Dear colleague,

The resistance of an amorphous phase-change cell at constant temperature follows a power of time if two linear relations hold together: the barrier against structural relaxation rises linearly as the glass relaxes, and the activation energy of conduction rises linearly with the same structural variable. I derive the law $R\propto(t+\tau_0)^{\nu}$ with $\nu=\alpha/E_s$, work out what its offset time means for your clock and your temperature programme, and compare it with the law for a flat spectrum of independent barriers.

## Premises and conventions

**The state.** One dimensionless number $\Sigma$ describes the structure of the glass. The value $\Sigma=1$ is the state in which the relaxation barrier vanishes, and $\Sigma=0$ is the fully relaxed state, at which the process ends. The clock starts at $t=0$, when the quenched cell has reached the temperature $T$. At that moment $\Sigma=\Sigma_0$, with $0<\Sigma_0\le 1$.

**The kinetics.** The glass relaxes by collective rearrangements. Each one lowers $\Sigma$ by a small amount $\Delta$, is attempted at the frequency $\nu_0$ and has to cross the barrier

$$E_b=E_s(1-\Sigma). \tag{1}$$

Reverse rearrangements are left out. With $\Sigma$ treated as continuous, the rate is the step size times the attempt frequency times the Boltzmann factor:

$$\frac{d\Sigma}{dt}=-\nu_0\Delta\,\exp\!\left[-\frac{E_s(1-\Sigma)}{kT}\right]. \tag{2}$$

Here $k$ is Boltzmann's constant. The quantities $E_s$, $\nu_0$ and $\Delta$ are positive constants, and $T$ is held fixed unless I say otherwise.

**The conduction.** The low-field resistance is thermally activated, with an energy linear in $\Sigma$:

$$R=R^*\exp\!\left(\frac{E_a}{kT}\right),\qquad E_a=E^*-\alpha\Sigma,\qquad \alpha>0. \tag{3}$$

The constants $R^*$, $E^*$ and $\alpha$ do not depend on $\Sigma$ or $T$. The symbol $\nu$ without an index is the drift exponent, a pure number, while $\nu_0$ is a frequency.

## Integrating the rate equation

Equation (2) contains $\Sigma$ on the right in one exponential, so the variables separate. Multiply by $\exp(-E_s\Sigma/kT)$:

$$e^{-E_s\Sigma/kT}\,\frac{d\Sigma}{dt}=-\nu_0\Delta\,e^{-E_s/kT}.$$

The left side is the time derivative of $-(kT/E_s)\,e^{-E_s\Sigma/kT}$, and the right side is constant. Integrating from $0$ to $t$ and multiplying by $-E_s/kT$ gives

$$e^{-E_s\Sigma/kT}-e^{-E_s\Sigma_0/kT}=\frac{\nu_0\Delta E_s}{kT}\,e^{-E_s/kT}\,t. \tag{4}$$

The factor in front of $t$ is an inverse time. Define

$$\tau_1=\frac{kT}{\nu_0\Delta E_s}\,e^{E_s/kT},\qquad \tau_0=\tau_1\,e^{-E_s\Sigma_0/kT}. \tag{5}$$

Then the second term on the left of (4) equals $\tau_0/\tau_1$, and the equation becomes $e^{-E_s\Sigma/kT}=(t+\tau_0)/\tau_1$. Taking the logarithm,

$$\Sigma(t)=-\frac{kT}{E_s}\ln\frac{t+\tau_0}{\tau_1}. \tag{6}$$

At $t=0$ this returns $\Sigma_0$, by the definition of $\tau_0$. The value $\Sigma=0$ is reached at $t=\tau_1-\tau_0$, so (6) holds for $0\le t\le\tau_1-\tau_0$.

## What the two times mean

Insert (6) into (1). Since $E_s=kT\ln(\nu_0\Delta E_s\tau_1/kT)$ by (5), the barrier is

$$E_b(t)=kT\ln\!\left[\frac{\nu_0\Delta E_s}{kT}\,(t+\tau_0)\right]. \tag{7}$$

The barrier therefore rises by $kT$ whenever $t+\tau_0$ grows by the factor $e$. This is the origin of the logarithm: each rearrangement makes the next one slower, and a linear rise of the barrier turns into an exponential stretching of the time.

The offset $\tau_0$ is the time scale of the first visible change. Differentiating (6),

$$\frac{d\Sigma}{d\ln t}=-\frac{kT}{E_s}\,\frac{t}{t+\tau_0}. \tag{8}$$

For $t\ll\tau_0$ the state has hardly moved on a logarithmic time axis. For $t\gg\tau_0$ the slope approaches the constant $-kT/E_s$.

The offset also carries the whole memory of the initial state. Take two cells with the same parameters but different $\Sigma_0$, and call their offsets $\tau_a$ and $\tau_b$. By (6) their states differ by

$$\Sigma_a-\Sigma_b=-\frac{kT}{E_s}\ln\frac{t+\tau_a}{t+\tau_b}.$$

When $t$ is much larger than both offsets, the ratio under the logarithm approaches 1 and the difference vanishes. From then on the two cells are on the same curve, whatever the quench gave them at the start.

## From the structure to the resistance

Now put (6) into (3). The exponent is

$$\frac{E_a}{kT}=\frac{E^*}{kT}-\frac{\alpha\Sigma}{kT}=\frac{E^*}{kT}+\frac{\alpha}{E_s}\ln\frac{t+\tau_0}{\tau_1}.$$

The factor $kT$ in the structural law has cancelled the $kT$ of the activated conduction. Exponentiating,

$$R(t)=R^*e^{E^*/kT}\left(\frac{t+\tau_0}{\tau_1}\right)^{\nu},\qquad \nu=\frac{\alpha}{E_s}. \tag{9}$$

This is the drift law. The exponent is positive because $\alpha>0$: relaxation lowers $\Sigma$, which raises $E_a$ and with it $R$. The exponent does not contain $T$, $\nu_0$, $\Delta$ or $\Sigma_0$. Those quantities enter through the two times.

For two readings at $t_1$ and $t_2$ the prefactors drop out:

$$\frac{R(t_2)}{R(t_1)}=\left(\frac{t_2+\tau_0}{t_1+\tau_0}\right)^{\nu}. \tag{10}$$

The slope that you would read from a double-logarithmic plot is

$$\frac{d\ln R}{d\ln t}=\nu\,\frac{t}{t+\tau_0}. \tag{11}$$

It is $\nu/2$ at $t=\tau_0$ and approaches $\nu$ for $t\gg\tau_0$. A straight-line fit to readings taken near $\tau_0$ thus yields an exponent below $\alpha/E_s$.

The origin of your clock matters in the same way. If your instrument starts counting a time $t_d$ after the cell has reached $T$, its reading is $t'=t-t_d$, and (9) contains $t'+t_d+\tau_0$. A fit to your readings then returns the sum $t_d+\tau_0$ as the offset. The exponent is unchanged.

## Reading at a temperature other than that of the hold

The cancellation of $kT$ can be undone on purpose. Let the cell relax at $T$, but measure its resistance at another temperature $T_r$, in an excursion so brief that $\Sigma$ stays the same. The structural law keeps $T$, while the conduction contains $T_r$:

$$R_r(t)=R^*e^{E^*/kT_r}\left(\frac{t+\tau_0}{\tau_1}\right)^{\nu_r},\qquad \nu_r=\frac{\alpha}{E_s}\,\frac{T}{T_r}. \tag{12}$$

With $T_r$ fixed, the exponent grows in proportion to the hold temperature. This separates the two premises. A series of holds read at one common $T_r$ tests the proportionality of the structural slope to $T$, whereas holds read at their own temperatures test whether the two factors of $T$ cancel.

## A step in temperature

Suppose the cell has been held at $T$ for a time $t$, and the temperature is then switched quickly to $T_2$, with $E_s$, $\nu_0$ and $\Delta$ unchanged. The structure cannot jump, so $\Sigma$ and the barrier $E_b$ reached at the end of the first hold are the initial values of the second. Equation (5), written for $T_2$ and this initial state, gives the new offset:

$$\tau_0^{(2)}=\frac{kT_2}{\nu_0\Delta E_s}\,e^{E_b/kT_2}. \tag{13}$$

With $E_b$ from (7) this becomes

$$\tau_0^{(2)}=\frac{kT_2}{\nu_0\Delta E_s}\left[\frac{\nu_0\Delta E_s}{kT}\,(t+\tau_0)\right]^{T/T_2}. \tag{14}$$

For $T_2=T$ the result is $t+\tau_0$, as it must be when nothing has been switched. To see the trend with $T_2$, differentiate (13) at fixed $E_b$:

$$\frac{d\ln\tau_0^{(2)}}{d\ln T_2}=1-\frac{E_b}{kT_2}.$$

As long as $E_b>kT_2$, a lower second temperature means a longer offset. A cell that was annealed warm and then cooled therefore shows a plateau. On a clock restarted at the switch, the slope (11) stays far below $\nu$ until the new time becomes comparable with $\tau_0^{(2)}$, and after that the cell drifts with the old exponent.

## Do finite steps spoil the law?

Equation (2) treats $\Sigma$ as continuous, although the rearrangements have a finite size. The discrete process can be solved too. Let the state after $j$ steps be $\Sigma_0-j\Delta$. The next step then occurs at the rate

$$r_j=\nu_0\exp\!\left[-\frac{E_s(1-\Sigma_0)}{kT}\right]e^{-jx},\qquad x=\frac{E_s\Delta}{kT}.$$

The waiting times are taken as independent and exponentially distributed, with mean $1/r_j$ and variance $1/r_j^2$. The mean time for $n$ steps is a geometric sum:

$$\langle t_n\rangle=\sum_{j=0}^{n-1}\frac{1}{r_j}=\frac{e^{E_s(1-\Sigma_0)/kT}}{\nu_0}\,\frac{e^{nx}-1}{e^{x}-1}.$$

From (5), $\tau_0=e^{E_s(1-\Sigma_0)/kT}/(\nu_0x)$. Hence

$$\langle t_n\rangle=\frac{x}{e^x-1}\,\tau_0\left(e^{nx}-1\right). \tag{15}$$

The continuous law (6), solved for the time at which $\Sigma=\Sigma_0-n\Delta$, gives $t=\tau_0(e^{nx}-1)$. The two results differ by the constant factor $x/(e^x-1)$, which tends to 1 for $x\to0$. A finite step size thus rescales the time and leaves the exponent alone, if the state is plotted against the mean time of its arrival.

The scatter about this mean follows from adding the variances. The sum of $1/r_j^2$ is again geometric, with $2x$ in place of $x$. Dividing by the square of the mean gives

$$\frac{\mathrm{var}(t_n)}{\langle t_n\rangle^2}=\frac{(e^{2nx}-1)(e^x-1)^2}{(e^{2x}-1)(e^{nx}-1)^2}=\frac{\tanh(x/2)}{\tanh(nx/2)}. \tag{16}$$

Let $\Delta\to0$ with $\nu_0\Delta$ and the distance $n\Delta$ held fixed. Then $nx$ is fixed, $x\to0$, and the relative variance vanishes. By Chebyshev's inequality the arrival time converges in probability to the value given by (6). The rate equation is the small-step limit of the random process.

## The same logarithm from independent barriers

A quite different picture leads to the same kinetics. Let the glass contain independent defects, each with its own fixed barrier $E$. At $t=0$ they are spread with a constant density $g$ per unit energy between $E_l$ and $E_m$. Each relaxes once, at the rate $\nu_s e^{-E/kT}$, and is not created again. The fraction of defects with barrier $E$ that survives at time $t$ is

$$p(E,t)=e^{-y},\qquad y=\nu_s t\,e^{-E/kT}. \tag{17}$$

The energy enters through $E-kT\ln(\nu_st)$. The survival curve is therefore a front of fixed shape that moves up the energy axis. It has the value $1/e$ at $E=kT\ln(\nu_st)$.

Define a state variable by $\Sigma_g=N/(gE_m)$, where $N$ is the number of surviving defects. It starts at $1-E_l/E_m$. Differentiate $N=g\int_{E_l}^{E_m}e^{-y}dE$ with respect to $\ln t$, noting that $\partial y/\partial\ln t=y$, and substitute $dE=-kT\,dy/y$:

$$\frac{d\Sigma_g}{d\ln t}=-\frac{1}{E_m}\int_{E_l}^{E_m}y\,e^{-y}\,dE=-\frac{kT}{E_m}\left(e^{-y_m}-e^{-y_l}\right). \tag{18}$$

Here $y_l$ and $y_m$ are the values of $y$ at $E_l$ and $E_m$. While the front is well inside the spectrum, $y_m\ll1\ll y_l$, and the slope is $-kT/E_m$. This is the late slope of (8) if $E_m=E_s$.

The additive constant follows from the same substitution and an integration by parts:

$$\frac{N}{gkT}=\int_{y_m}^{y_l}\frac{e^{-y}}{y}\,dy=\Big[e^{-y}\ln y\Big]_{y_m}^{y_l}+\int_{y_m}^{y_l}e^{-y}\ln y\,dy.$$

For $y_m\to0$ and $y_l\to\infty$ the bracket tends to $-\ln y_m$, and the last integral tends to $-\gamma$, where $\gamma$ is Euler's constant. Because $-\ln y_m=E_m/kT-\ln(\nu_st)$,

$$\Sigma_g(t)\simeq1-\frac{kT}{E_m}\left[\ln(\nu_st)+\gamma\right]. \tag{19}$$

A sharp edge that removes the same number of defects would thus stand at $kT[\ln(\nu_st)+\gamma]$, a distance $\gamma kT$ above the point where the survival is $1/e$.

Compare this with the collective barrier (7) at $t\gg\tau_0$. The two state variables coincide if

$$E_m=E_s,\qquad \nu_s e^{\gamma}=\frac{\nu_0\Delta E_s}{kT}. \tag{20}$$

If $E_a=E^*-\alpha\Sigma_g$ as well, the resistance follows the same power law with the same $\nu$. One isothermal drift curve within this window therefore cannot tell the two pictures apart.

They differ at the onset. With $E_l=E_s(1-\Sigma_0)$ both start from the same state. In the flat spectrum the slope then builds up as $1-e^{-t/\tau_l}$ while $y_m\ll1$, where $\tau_l=e^{E_l/kT}/\nu_s$ equals $e^{\gamma}\tau_0$ by (20). In the collective picture it builds up as $1-\tau_0/(t+\tau_0)$. The approach to the full slope is exponential in the first case and algebraic in the second.

This difference at the onset is plotted as the slope $d\ln R/d\ln t$ in units of $\nu$ against $t/\tau_0$, for the same initial state, with (20) fulfilled and $y_m\ll1$. The collective slope rises first, but the flat spectrum overtakes it shortly after $t=\tau_0$ and reaches the full slope sooner. At late times the two curves merge.

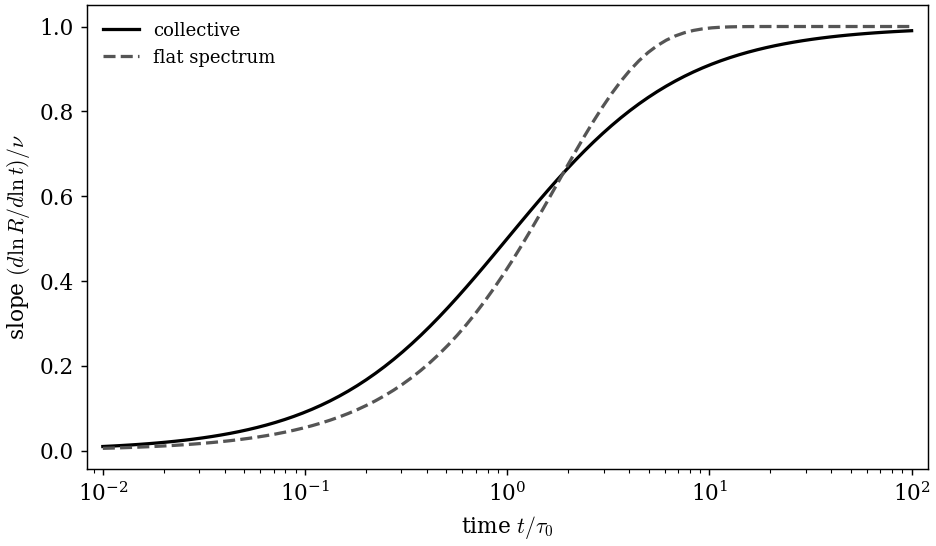

## A numerical illustration: amorphous GeTe

Take a model cell of amorphous GeTe with an assumed barrier scale $E_s$ of 2.3 eV, held and read at 300 K. Further assumed parameters are $\alpha$ = 0.25 eV, $\nu_0$ = 10¹³ s⁻¹, $\Delta$ = 0.001 and $\Sigma_0$ = 0.8. The readings are taken at $t_1$ = 1 s and $t_2$ = 10⁶ s. All results below belong to this model.

The exponent is $\nu=\alpha/E_s$ = 0.109. The ratio $E_s/kT$ is 89.0, and (5) gives $\tau_0$ = 6.00 × 10⁻⁵ s and $\tau_1$ = 4.89 × 10²⁶ s. Both readings thus lie far above the offset and far below the end of relaxation. Equations (6), (7) and (10) yield:

| Quantity | at $t_1$ | at $t_2$ |
|---|---|---|
| $\Sigma$ | 0.691 | 0.535 |
| $E_b$ (eV) | 0.711 | 1.07 |
| $R/R(t_1)$ | 1 | 4.49 |

Between the readings the activation energy of conduction rises by $\alpha(\Sigma_1-\Sigma_2)$ = 38.8 meV. Divided by $kT$ this is 1.50, and its exponential is the resistance ratio in the table. Each decade of $t+\tau_0$ multiplies the resistance by $10^{\nu}$ = 1.28.

The step parameter is $x$ = 0.0890, so by (15) the finite steps multiply the mean arrival times by 0.956. The relative standard deviation of the arrival time at $\Sigma_2$ is, from (16), 0.211. A change of the time by this fraction, at $t\gg\tau_0$, changes the resistance by the factor 1.021. The small exponent that makes the drift slow also makes the resistance insensitive to the scatter in time.